Maximum rate of oxygen-catalysed fluorine recombination

Let F atoms and O₂ be in fast equilibrium with FO₂, with equilibrium constant K, and let the slow reaction F + FO₂ → F₂ + O₂ have the rate coefficient k. The total carrier density N = [F] + [FO₂] then decays at the rate 2kK[O₂]N²/(1 + K[O₂])². At fixed N this rate is greatest when K[O₂] = 1, where it equals kN²/2.

1. Premises and conventions

Square brackets denote number densities. The rate of a reaction is the number of reaction events per unit volume and time. Its contribution to the rate of change of a species is that event rate times the number of particles of the species made or consumed in one event. The word "carrier" covers F and FO₂, each of which holds one fluorine atom that has not yet entered F₂.

P1. The system is a uniform parcel of ideal gas at constant temperature T and pressure p. Its total number density is [M] = p/(k_B T), where k_B is the Boltzmann constant. The parcel exchanges no fluorine with walls or with its surroundings. The time t is counted from the moment at which the production of F atoms stops, and N₀ is the carrier density at that moment.

P2. Three reactions take place, each obeying the law of mass action:

    R1   F + O₂ + M → FO₂ + M     event rate k₁[F][O₂][M]
    R2   FO₂ + M → F + O₂ + M     event rate k₂[FO₂][M]
    R3   F + FO₂ → F₂ + O₂        event rate k[F][FO₂]

M stands for any gas particle acting as a collision partner. The coefficients k₁, k₂ and k are positive and are taken to be independent of the gas composition. The model contains no other reaction, so F₂ is a final product.

P3. The carriers are dilute, N₀ ≪ [O₂], and both [O₂] and [M] are treated as constant in time. The symbol [O₂] means free oxygen and excludes the oxygen bound in FO₂.

P4. R1 and R2 are fast compared with R3, and the parcel is old enough for them to have come into balance. Section 6 expresses this premise as two inequalities.

Sections 3 to 5 use all four premises. Sections 2, 6 and 7 use P1 to P3.

2. The carrier balance

Since [O₂] and [M] are constant, R1 and R2 act as first-order processes with the coefficients

    a = k₁[M][O₂],    b = k₂[M].

Here a is the rate at which one free atom is captured, and b is the rate at which one FO₂ radical dissociates. Collecting the gains and losses of each species gives

    d[F]/dt = −a[F] + b[FO₂] − k[F][FO₂],    (1)

    d[FO₂]/dt = a[F] − b[FO₂] − k[F][FO₂],    (2)

    d[F₂]/dt = k[F][FO₂].    (3)

Add (1) and (2). The terms in a and b cancel, because R1 and R2 turn one carrier into the other without changing their sum. The carrier loss rate r is therefore

    r ≡ −dN/dt = 2k[F][FO₂].    (4)

The factor 2 counts the two carriers consumed in each R3 event. By (3), F₂ forms at the rate r/2, so the fluorine inventory N + 2[F₂] is conserved.

Neither carrier density can become negative: at [F] = 0 the right side of (1) is b[FO₂] ≥ 0, and at [FO₂] = 0 the right side of (2) is a[F] ≥ 0. It follows from (4) that r ≥ 0 and N ≤ N₀.

One R1 event followed by one R3 event has the net effect 2F → F₂ and returns the O₂ molecule, which makes oxygen a catalyst. Each of the three reactions conserves the total oxygen density C = [O₂] + [FO₂]. Because [FO₂] lies between 0 and N₀, the free oxygen density stays within N₀ of C. The relative change in [O₂] that P3 sets aside is thus at most N₀/C.

3. The rate law under fast equilibrium

By P4 the event rates of R1 and R2 are equal, a[F] = b[FO₂]. Define the equilibrium constant K, which has the dimension of a volume, and the dimensionless oxygen density x by

    K = k₁/k₂,    x = K[O₂] = a/b.    (5)

The balance then reads [FO₂] = x[F]. Inserting this in the definition of N gives N = (1 + x)[F], and so

    [F] = N/(1 + x),    [FO₂] = Nx/(1 + x).    (6)

The balance is applied to the division of N between the two carriers, while the change of N itself comes from (4), in which the fast terms have already cancelled. Substituting (6) in (4) gives the equilibrium rate law

    r_eq = 2kN² x/(1 + x)² = 2kK[O₂]N²/(1 + K[O₂])².    (7)

The decay is of second order in N. The coefficients k₁ and k₂ enter through their ratio K, and [M] has dropped out.

4. The maximum

Compare parcels that have the same temperature and the same N but different oxygen densities. By the quotient rule,

    d/dx [x/(1 + x)²] = [(1 + x)² − 2x(1 + x)]/(1 + x)⁴ = (1 − x)/(1 + x)³,

so that

    ∂r_eq/∂x = 2kN² (1 − x)/(1 + x)³.    (8)

This derivative is positive for x < 1, zero at x = 1 and negative for x > 1. The point x = 1 is therefore the single maximum over all positive x. There x/(1 + x)² = 1/4, and (7) gives

    r_max = kN²/2    at    K[O₂] = 1.    (9)

At the maximum, (6) gives [F] = [FO₂] = N/2, and F₂ forms at the rate kN²/4.

The two sides of the maximum follow from the need of R3 for one partner of each kind. For x ≪ 1, FO₂ is the scarce partner, and (7) reduces to 2kK[O₂]N², which grows in proportion to the oxygen density. For x ≫ 1, free F is the scarce partner, and (7) reduces to 2kN²/(K[O₂]), which falls as oxygen is added.

Dividing (7) by (9) gives the shape of the peak:

    r_eq/r_max = 4x/(1 + x)².    (10)

This ratio is unchanged when x is replaced by 1/x, so an excess of oxygen by some factor slows the decay as much as a deficit by the same factor. The ratio equals 1/2 when 8x = (1 + x)², that is, when x² − 6x + 1 = 0. The roots are x = 3 − 2√2 ≈ 0.172 and x = 3 + 2√2 ≈ 5.83. The rate thus exceeds half its maximum over a range of oxygen densities that spans a factor of 34.0.

How does the division of the carriers between F and FO₂ shape the peak? The figure shows the rate ratio (10) and the two carrier fractions from (6) against x on a logarithmic axis, at fixed temperature and N, with the half-maximum points x ≈ 0.172 and x ≈ 5.83 marked. The rate is greatest at x = 1, where the two fractions cross at 1/2, and it falls symmetrically as FO₂ becomes scarce on the left and free F on the right.

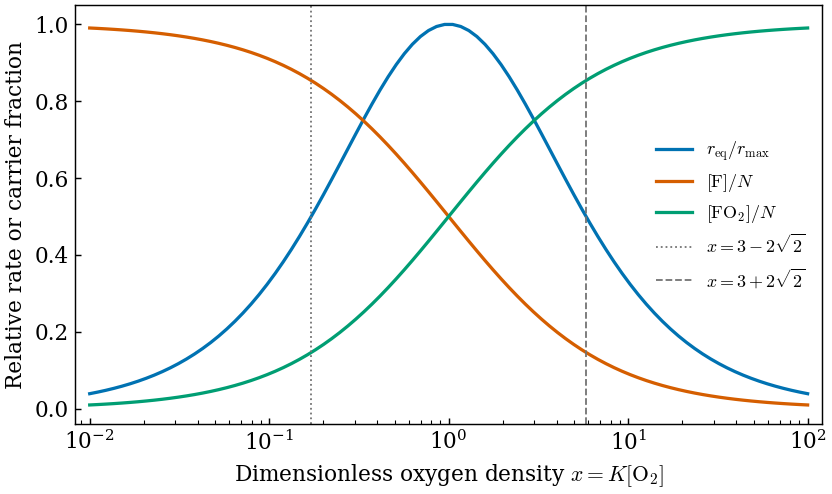

Marking values at the optimum with an asterisk, the free oxygen density and its mole fraction X = [O₂]/[M] are

    [O₂]* = 1/K,    X* = k_B T/(Kp).    (11)

At a given temperature the optimum density is independent of pressure, and the optimum mole fraction varies as 1/p. A mixture with this composition exists provided that K[M] > 1.

The optimum can also be stated in terms of total oxygen. From (5) and (6), C = x/K + Nx/(1 + x). Both terms increase with x, so at fixed N each C corresponds to one x, and the maximum lies at C* = 1/K + N/2.

5. Decay in time

By P3, x is constant while the parcel ages. Since d(1/N)/dt = r/N², the rate law (7) becomes

    d(1/N)/dt = 2kx/(1 + x)².

The right side is constant. For a parcel that has the division (6) from t = 0 onward, integration gives

    N(t) = N₀/[1 + 2kN₀t x/(1 + x)²].    (12)

The F₂ formed up to time t is (N₀ − N)/2. The carrier density has halved when the second term in the denominator of (12) equals 1, so the half-life is

    t½ = (1 + x)²/(2kN₀x) = τ(1 + x)²/(4x),    with τ = 2/(kN₀).    (13)

The shortest half-life is τ, reached at x = 1. The optimum in (9) does not depend on N, so one oxygen density maximises the rate throughout the decay. At that density N = N₀/(1 + t/τ), and converting nine tenths of the carriers takes the time 9τ.

The density of free atoms depends on oxygen in a different way. Combining (6) and (12),

    [F](t) = N₀/[(1 + x) + 2kN₀t x/(1 + x)].    (14)

Both terms in this denominator increase with x. At a given time, [F] therefore falls steadily as oxygen is added, even beyond x = 1, where the remaining N rises again. On that side of the maximum, added oxygen lowers [F] by storing fluorine in FO₂ while it slows the production of F₂.

6. The ceiling, and the meaning of "fast"

Now drop P4. Define the bound fraction y = [FO₂]/N, which lies between 0 and 1, and the imbalance u = ([F] − [FO₂])/N = 1 − 2y. With [F] = N(1 − y) and [FO₂] = Ny, equation (4) becomes

    r = 2kN² y(1 − y) = (kN²/2)(1 − u²).    (15)

Since u² ≥ 0, the value kN²/2 is a ceiling on the loss rate whether or not R1 and R2 are in balance. Dividing (15) by N², integrating over time and multiplying by N₀ gives

    N₀/N(t) = 1 + (1/τ)[t − ∫₀ᵗ u(t′)² dt′].    (16)

The integral is not negative, so N(t) ≥ N₀/(1 + t/τ). No oxygen density and no initial division of the carriers gives a half-life shorter than τ.

To find how closely the true rate follows (7), differentiate y = [FO₂]/N and use (2) and (15):

    dy/dt = (1/N) d[FO₂]/dt + yr/N
          = a(1 − y) − by − kNy(1 − y) + 2kNy²(1 − y).

Introduce the relaxation rate λ = a + b = b(1 + x) and the equilibrium fraction y_eq = a/λ = x/(1 + x). The first two terms combine to λ(y_eq − y), and the last two share the factor kNy(1 − y):

    dy/dt = −λ(y − y_eq) − kN g,    with g = y(1 − y)(1 − 2y).    (17)

In terms of the imbalance, g = u(1 − u²)/4, with u between −1 and 1. This function vanishes at both ends of the interval. Its derivative (1 − 3u²)/4 vanishes at u = ±1/√3, where |g| takes its largest value, 1/(6√3).

Write δ = y − y_eq. Multiplying (17) by the integrating factor exp(λt) and integrating gives

    δ(t) = δ(0) exp(−λt) − ∫₀ᵗ exp[−λ(t − t′)] kN(t′) g(t′) dt′.

In the integrand, N ≤ N₀ and |g| ≤ 1/(6√3). The remaining exponential integrates to [1 − exp(−λt)]/λ, which is less than 1/λ. Hence

    |δ(t)| ≤ |δ(0)| exp(−λt) + ε/(6√3),    with ε = kN₀/λ.    (18)

Next put y = y_eq + δ in (15) and subtract (7) at the same N. The difference is r − r_eq = 2kN²δ(1 − 2y_eq − δ). Since 1 − 2y_eq = (1 − x)/(1 + x), dividing by kN²/2 gives

    |r − r_eq|/r_max ≤ 4|δ| [|1 − x|/(1 + x) + |δ|].    (19)

Equations (18) and (19) give P4 its quantitative form. The rate law (7) holds, to within a small fraction of r_max, when ε ≪ 1 and λt ≫ 1. At x = 1 the term of first order in δ vanishes from (19).

7. Starting from free atoms at the optimum

At x = 1 the coefficients a and b are equal, and λ = 2b. Subtract (2) from (1). The R3 terms cancel, because R3 removes one carrier of each kind, and what remains is

    d([F] − [FO₂])/dt = −λ([F] − [FO₂]).    (20)

If the two densities start equal, they stay equal, and by (15) the parcel decays at the ceiling rate kN²/2 for any value of ε.

If instead all carriers start as free atoms, (20) gives [F] − [FO₂] = N₀ exp(−λt), so u = (N₀/N) exp(−λt). Sections 2 and 6 showed that 1 ≤ N₀/N ≤ 1 + t/τ, and 1 + t/τ ≤ exp(t/τ). Therefore

    exp(−λt) ≤ u ≤ exp[−(λ − 1/τ)t].

Let t_h be the half-life for this start. Setting N₀/N = 2 in (16) shows that t_h − τ equals the integral of u² from 0 to t_h. For a lower bound, use the lower limit on u and stop the integral at τ, which does not exceed t_h. For an upper bound, use the upper limit on u and extend the integral to infinity; it converges when λτ > 1, that is, when ε < 2. With 2/τ = kN₀ the result is

    [1 − exp(−2λτ)]/(2λ) ≤ t_h − τ ≤ 1/(2λ − kN₀).    (21)

As ε tends to zero, the ratio of each bound to 1/(2λ) tends to 1. In that limit, building up the FO₂ population delays the half-life by 1/(2λ), which is the fraction ε/4 of τ.

8. Numerical illustration: NF₃/O₂ remote plasma effluent

Take a parcel of effluent downstream of an NF₃/O₂ remote plasma source, at 300 K and 5 Torr. In the model, every constituent other than F, FO₂ and O₂ is an inert collision partner. The following four values are assumed, and the results below belong to this model system:

    association coefficient      k₁ = 10⁻³² cm⁶ s⁻¹
    equilibrium constant         K = 2 × 10⁻¹⁶ cm³
    coefficient of R3            k = 10⁻¹³ cm³ s⁻¹
    initial carrier density      N₀ = 10¹³ cm⁻³

The ideal gas law gives [M] = 1.61 × 10¹⁷ cm⁻³. From (5), k₂ = k₁/K = 5.00 × 10⁻¹⁷ cm³ s⁻¹, so FO₂ dissociates at the rate b = 8.05 s⁻¹.

By (11), the optimum free oxygen density is 5.00 × 10¹⁵ cm⁻³. This is a mole fraction of 3.11 % and a partial pressure of 0.155 Torr. The ratio N₀/[O₂] that enters P3 is 0.0020.

By (9), the initial carrier loss rate at the optimum, with the carriers equally divided, is 5.00 × 10¹² cm⁻³ s⁻¹. F₂ then forms at 2.50 × 10¹² cm⁻³ s⁻¹. The half-life is τ = 2 s, and converting nine tenths of the carriers takes 18 s.

The relaxation rate at the optimum is λ = 16.1 s⁻¹, which gives ε = 0.0621 and λτ = 32.2 for the two conditions of P4. If the parcel starts with free atoms and no FO₂, (21) places its half-life between 2.031 s and 2.032 s.

The table shows five oxygen densities at the same N₀. The rate ratio comes from (10) and the half-life from (13). The last column, E, is the right side of (19) with |δ| replaced by ε/(6√3). It bounds |r − r_eq|/r_max once the transient term in (18) has decayed.

    x       X (%)     r_eq/r_max     t½ (s)     ε          E
    1/10    0.311     0.331          6.05       0.113      0.036
    1/3     1.04      0.750          2.67       0.0932     0.018
    1       3.11      1           2       0.0621     1.4 × 10⁻⁴
    3       9.32      0.750          2.67       0.0311     0.0060
    10      31.1      0.331          6.05       0.0113     0.0036

Raising the oxygen mole fraction from 3.11 % to 31.1 % lengthens the carrier half-life by a factor of 3.025. At the time t = τ, equation (14) shows that this change lowers the free-atom density from 0.250 N₀ to 0.0683 N₀. By (12), the same change raises the total carrier density remaining at that time from 0.500 N₀ to 0.752 N₀.